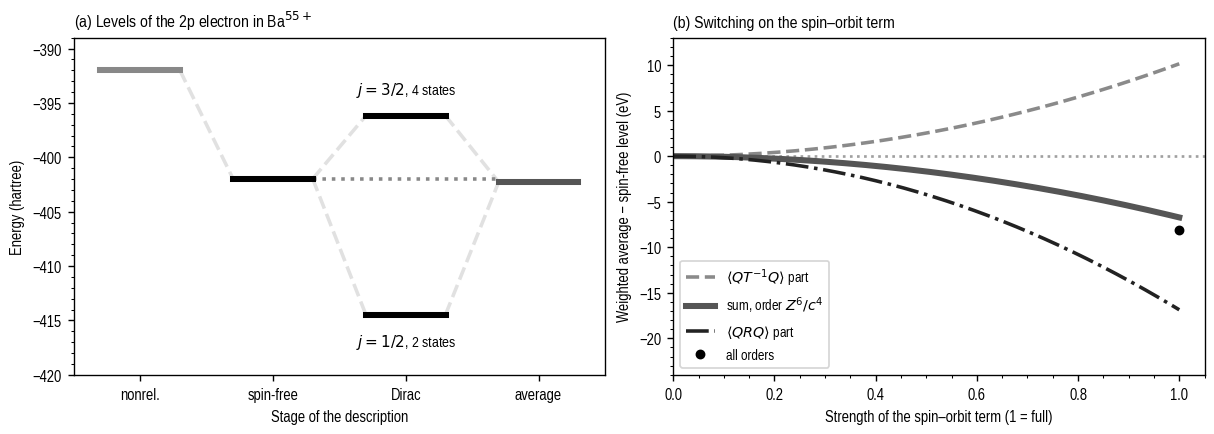

Follow one electron: the single 2p electron of Ba⁵⁵⁺, calculated for a point nucleus without radiative corrections. In panel (a), moving right changes the description of the electron, not its surroundings. Only the two Dirac levels stand for states the ion can occupy; the other bars are reference energies.

**1. Follow the bars.** From the first bar to the second, the electron gains relativity but no spin–orbit coupling, and its level sinks by about 10 hartree. At the third stage the coupling is added and the level splits. The pale connectors show which levels belong together.

**2. Weigh the split.** Count states as well as distances. From the dotted line, the upper level lies about 5.8 hartree up and the lower one about 12.5 down. With four states above and two below, the mean shift is

$$\frac{4(5.8)-2(12.5)}{6}\approx-0.3\ \text{hartree}.$$

Misplacing the dotted line by just 0.2 hartree would change this answer by 0.2. When a small result comes from large distances that nearly cancel, look for a panel that plots the difference itself.

**3. Change scale.** Panel (b) does so, in eV (1 hartree = 27.2 eV). Its zero is the dotted line of panel (a). Read the height of the black dot and divide by 27.2: you recover the small step between the dotted line and the "average" bar, now with a trustworthy size.

**4. Turn the coupling on slowly.** Follow the thick solid curve from the left. It leaves zero horizontally, and its depth at 1.0 is four times that at 0.5, so the shift is quadratic. The state count explains why. To first order, the coupling moves the two levels in the ratio $+1:-2$, and $4(1)+2(-2)=0$. Squares cannot cancel this way: $4(1)^2+2(-2)^2=12$.

**5. Split the curve into causes.** The other two curves add up to the solid one. In the dash-dotted part, $\langle QRQ\rangle$, the coupling reshapes the electron's orbital, which lowers the average. In the dashed part, $\langle QT^{-1}Q\rangle$, it alters the small component of the Dirac wavefunction, which raises it. Compare their right-hand ends: the net shift is what survives a contest between two larger effects. How it divides depends on how the spin-free reference was defined. Another way of separating out spin removes the dashed part and moves the reference level itself.

**6. Compare the curve with the dot.** The solid curve keeps only the leading order, $Z^6/c^4$, where $Z$ is the nuclear charge and $c$ the speed of light in atomic units. The dot keeps all orders. The gap between them at full strength is about a sixth of the dot's distance from zero: that is the share of the shift that the leading formula misses for this electron.